# Which pulse spares the neighbour?

I want to excite one transition on resonance and leave a detuned neighbour in its ground state. The candidates are a rectangular pulse and a smooth one, $\Omega_0\,\mathrm{sech}(t/T)$. Giving the rectangle a length $\tau=\pi T$ means that equal peak Rabi frequency $\Omega_0$ also gives equal area, $A=\pi\Omega_0T$. The model is an exactly solved two-state system with constant detuning $\Delta$, in the rotating-wave approximation and without decay. Red in (a) means that the rectangle leaves more population excited, blue that the sech does.

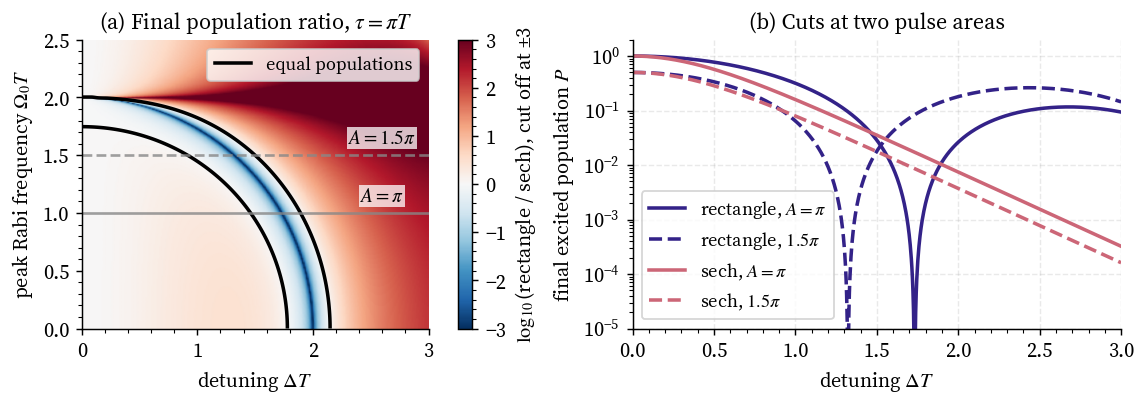

## The blue arc

The dark groove in (a) is a quarter circle centred on the origin. That suggests that only $W=\sqrt{\Omega_0^2+\Delta^2}$ matters there. In the rectangle, the state rotates at the rate $W$, so a full turn brings it back to the ground state:

$$W\tau=2\pi\;\Rightarrow\;(\Omega_0T)^2+(\Delta T)^2=4.$$

Test at $A=\pi$, where $\Omega_0T=1$: the neighbour should be spared at $\Delta T=\sqrt{4-1}=1.73$. The solid blue curve in (b) plunges right there.

So the rectangle does have a territory. Its limits for $A=\pi$ are where the solid grey line in (a) cuts the two black curves, or where the solid curves cross in (b). I read off both detunings and subtract: the window is only about $0.4/T$ wide.

## What if the field is off?

Keep the neighbour at $\Delta T=1.73$, but let the field be 50% too strong, so $A=1.5\pi$. Now $WT=\sqrt{1.5^2+3}=2.29$, more than a full turn, and

$$P=\frac{2.25}{5.25}\,\sin^2\!\left(\frac{2.29\,\pi}{2}\right)\approx0.08.$$

The dashed blue curve agrees. The null has moved inwards and left my neighbour exposed.

The salmon curves react differently: they keep a constant vertical spacing on the logarithmic scale. For the sech pulse, area and detuning sit in separate factors,

$$P=\sin^2\frac A2\;\mathrm{sech}^2\frac{\pi\Delta T}{2},$$

so the stronger field just multiplies the whole curve by $\sin^2(3\pi/4)=\tfrac12$. At this detuning no area can push the sech pulse above 0.02.

My choice, for a target flipped with $A=\pi$:

- **Neighbour at a known detuning inside the window, field well controlled:** rectangle, tuned to the null.
- **Neighbour further out, or several of them:** sech. At the right edge of (b) the solid curves differ by a factor of roughly 300.
- **No neighbour, but a target whose own detuning is uncertain:** rectangle again. At $\Delta T=0.5$ it still excites nearly 0.8, the sech less than 0.6.